# Why uneven residence times leave more precursor intact

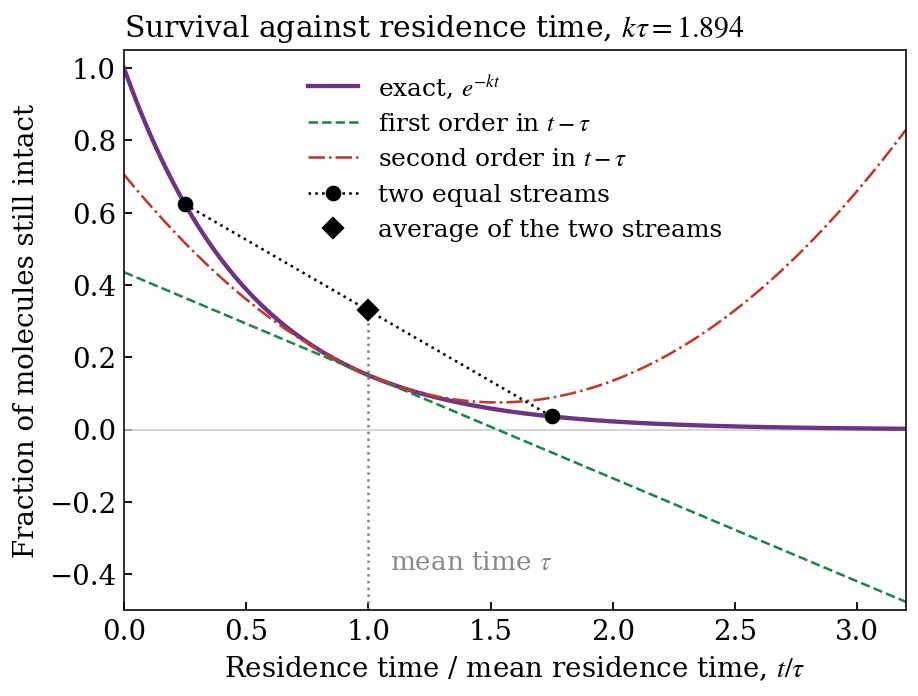

Trimethylgallium, dilute in hot hydrogen, loses its first methyl group as it flows through a reactor. The model uses one temperature, one first-order rate constant $k$ and a passive wall. If every molecule stays for the mean time $\tau$, the surviving fraction is read from the purple curve at the vertical dotted line. Now split the flow into two equal streams, the black circles. Their combined outlet is the diamond, well above the curve.

**Why does this excess of survivors exist?**

**A.** The two streams together spend less time reacting, on average.

**B.** Molecules in the late stream decompose with a smaller rate constant.

**C.** Leaving early saves more molecules than leaving equally late destroys.

**D.** Any spread in times raises survival, whatever the shape of the survival curve.

**Answer: C.** Follow the purple curve from the dotted line to each circle. Towards the early stream it rises by about 0.47; towards the late stream it falls by only about 0.11. Each stream carries half the molecules, so the net gain is $(0.47-0.11)/2\approx0.18$, which is the height of the diamond above the curve.

**Why the others fail**

- **A:** The circles lie equally far to the left and right of $\tau$, and the diamond sits exactly on the dotted line. The mean time has not changed.
- **B:** The curve flattens although $k$ is constant. From the early circle to $\tau$, survival drops by a factor of about four, and from $\tau$ to the late circle by the same factor. The second drop removes fewer molecules because fewer are left.
- **D:** Test this with the green tangent. At the two stream times, its rise and fall about $\tau$ cancel, so the excess vanishes. Curvature is essential. A reaction so slow that its survival curve is nearly straight between the two times would therefore show almost no excess.